# The static assumption in G3W2: W(ω) → W(0) on both lines

## Result under inspection

The G3W2 self-energy has three Green's functions and two crossed screened lines. Split each line as $W=v+W_p$:

$$GGG\,WW = vv + (vW_p+W_pv) + W_pW_p .$$

- $vv$: second-order exchange (SOX).
- SOSEX: $vv$ plus one mixed term, i.e. one bare and one screened line. The bare line's frequency integral closes in elementary form; one integral over $W_p$ remains.
- $W_pW_p$: both frequency integrals contain a frequency-dependent line.
- Static limit: put $W(0)$ on both lines. The SOX formula returns with statically screened integrals.

The assumption examined is the last one: $W(\omega)=W(0)$ on both lines.

## Model and conventions

Two-level model of H$_2$: real orbitals, 1 (even, doubly occupied) and 2 (odd, empty), gap $\Delta=\varepsilon_2-\varepsilon_1$. Integrals $(pq|rs)$ are in charge-density notation, with $K=(12|12)$ and $J=(11|22)$. Parity gives $(11|12)=(22|12)=0$.

RPA with the single transition $1\to2$, both spins:

$$\chi_0(\omega)=\frac{4\Delta}{\omega^2-\Delta^2},\qquad W_{12,12}=\frac{K}{1-K\chi_0}=K+\frac{4\Delta K^2}{\omega^2-\Omega^2},\qquad \Omega^2=\Delta^2+4\Delta K.$$

By parity $J$ stays unscreened. With $g=2\Delta K^2/\Omega$,

$$W_p(i\nu)=-\frac{2g\Omega}{\nu^2+\Omega^2},\qquad W_0\equiv W_{12,12}(0)=\frac{K\Delta^2}{\Omega^2}.$$

For $E$ in the gap, and $g_r(z)=1/(z-\varepsilon_r)$,

$$\Sigma_{11}(E)=\sum_{rst}\int\!\frac{d\nu}{2\pi}\int\!\frac{d\nu'}{2\pi}\,W_{1r,st}(i\nu')\,W_{rs,t1}(i\nu)\,g_r(E+i\nu')\,g_s(E+i\nu+i\nu')\,g_t(E+i\nu).$$

All three Green's functions carry the same spin. Below, $E\to\varepsilon_1$ from inside the gap.

## Where the assumption enters

Parity leaves four orbital paths $(r,s,t)$:

| path | line elements | one line constant: inner integral |
|---|---|---|
| (1,1,1) | $(11\vert 11)$ twice | 0 |
| (2,1,2) | $W_{12,12}$ twice | $-1/(i\nu+\Delta)$ |
| (1,2,2) | $J$ and $W_{12,12}$ | $1/(i\nu-\Delta)$ |
| (2,2,1) | $W_{12,12}$ and $J$ | same as (1,2,2), with $\nu,\nu'$ exchanged |

Now let the other line be $X(i\nu)$ in the 12,12 element, and let the constant line have the value $U$ there. Each choice of which line is $X$ contributes

$$\int\!\frac{d\nu}{2\pi}\,X(i\nu)\left[\frac{U}{\nu^2+\Delta^2}+\frac{J(\Delta^2-\nu^2)}{(\nu^2+\Delta^2)^2}\right].\tag{1}$$

The first term is path (2,1,2). The second is the path with one $J$ line; its part odd in $\nu$ has dropped out, because $X$ is even.

Static assumption: $X=W_0$ leaves the integral. The $J$ term then integrates to zero, since $1/(i\nu-\Delta)^2$ has its poles on one side. Path (2,1,2) is counted once:

$$\Sigma^{(0)}=\frac{W_0^2}{2\Delta}.$$

This is SOX, $K^2/2\Delta$, with $K\to W_0$. **The assumption does two things: it freezes $W_{12,12}$, and it deletes the paths containing $J$.**

## First correction

Write $W_{12,12}=W_0+\delta W$, with

$$\delta W(i\nu)=\frac{2g}{\Omega}\,\frac{\nu^2}{\nu^2+\Omega^2}.$$

Keep terms linear in $\delta W$. Either line can carry it, so (1) counts twice, with $U=W_0$. Two integrals are needed.

1. For the $W_0$ term,
$$\int\!\frac{d\nu}{\pi}\,\frac{\nu^2}{(\nu^2+\Omega^2)(\nu^2+\Delta^2)}=\frac{1}{\Omega+\Delta}.$$

2. For the $J$ term, use
$$\frac{\Delta^2-\nu^2}{(\nu^2+\Delta^2)^2}=-\frac{\partial}{\partial\Delta}\frac{\Delta}{\nu^2+\Delta^2}$$
at fixed $\Omega$ and $g$. The integral becomes
$$-\frac{\partial}{\partial\Delta}\frac{\Delta}{\Omega+\Delta}=-\frac{\Omega}{(\Omega+\Delta)^2}.$$

Hence

$$\boxed{\Sigma^{(1)}=\frac{2g}{\Omega+\Delta}\left[\frac{W_0}{\Omega}-\frac{J}{\Omega+\Delta}\right]}$$

Reading it:

- Retardation on (2,1,2) raises $\Sigma_{11}$; the reopened $J$ paths lower it, for $J>0$.
- $\Sigma^{(1)}<0$ when $J>W_0(1+\Delta/\Omega)$. Since $\Delta<\Omega$ for $K>0$, $J\ge 2W_0$ suffices.
- For $K,J\ll\Delta$: $\Sigma^{(1)}/\Sigma^{(0)}\to 4\frac{K}{\Delta}-2\frac{J}{\Delta}$. The correction is one order higher in interaction over gap.

## What remains: the quadratic term

Path (2,1,2) with $\delta W$ on both lines. Put $z=i\nu$ and close the inner contour on the right, with poles at $\Delta$ and $\Omega$:

$$h(z)=-\frac{g\,[(\Omega+2\Delta)z+\Omega\Delta]}{\Omega(\Omega+\Delta)(z+\Delta)(z+\Omega)}.$$

The outer integral of $\delta W(z)\,h(z)/(z-\Delta)$, closed the same way, gives

$$\Sigma^{(2)}=\frac{g^2(\Omega+4\Delta)}{2\Omega^2(\Omega+\Delta)^2}.$$

The series stops here, because there are two lines.

## Size in the two-level model

Assumed parameters: $\Delta=$ 34 eV, $K=$ 5 eV, $J=$ 18 eV. They give $\Omega=$ 42.8 eV and $W_0=$ 3.15 eV.

| term at $E=\varepsilon_1$ | value (eV) |
|---|---|
| static, $\Sigma^{(0)}$ | 0.146 |
| linear, $W_0$ part | 0.0759 |
| linear, $J$ part | −0.242 |
| linear, total $\Sigma^{(1)}$ | −0.166 |
| quadratic, $\Sigma^{(2)}$ | 0.0130 |
| full G3W2 | −0.00726 |

The ratio $\Sigma^{(1)}/\Sigma^{(0)}$ is −1.14. The first correction is larger than the static term and has the opposite sign. With these parameters the static limit therefore gets the sign of the full G3W2 term wrong.

The static term stays positive throughout, while the full G3W2 term starts negative at small gap, crosses zero and then approaches the static term from below. Plotted against $\Delta$ are the static term, its sum with the first correction, and the full term, all at $E=\varepsilon_1$ with $K=$ 5 eV and $J=$ 18 eV held fixed.

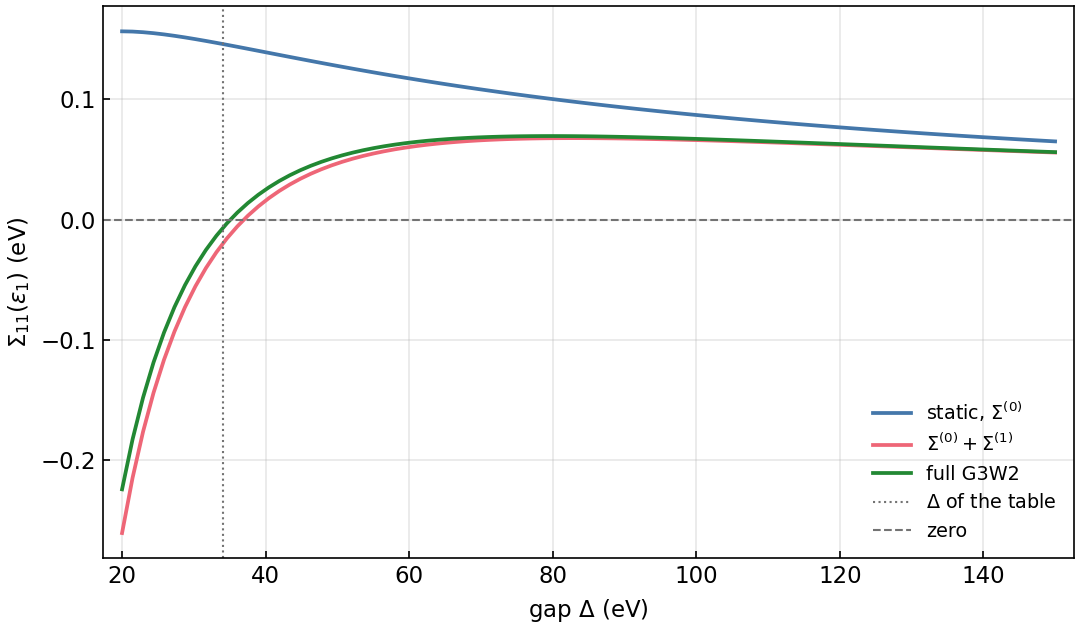

## Same total in the v, W_p split

Equation (1) with $X=W_p$ and $U=K$ gives each mixed term:

$$\Sigma^{vW_p}=-g\left[\frac{K}{\Delta(\Omega+\Delta)}+\frac{J}{(\Omega+\Delta)^2}\right].$$

Subtracting SOX and both mixed terms from the full sum leaves

$$\Sigma^{W_pW_p}=\frac{g^2(4\Omega+\Delta)}{2\Omega\Delta(\Omega+\Delta)^2}.$$

| term | value (eV) |
|---|---|
| SOX | 0.368 |
| each mixed term | −0.197 |
| SOSEX = SOX + one mixed term | 0.171 |
| $W_pW_p$ | 0.0188 |
| SOX + both mixed + $W_pW_p$ | −0.00726 |

The $J$ paths sit in the mixed terms. SOSEX contains one of the two, the static limit neither.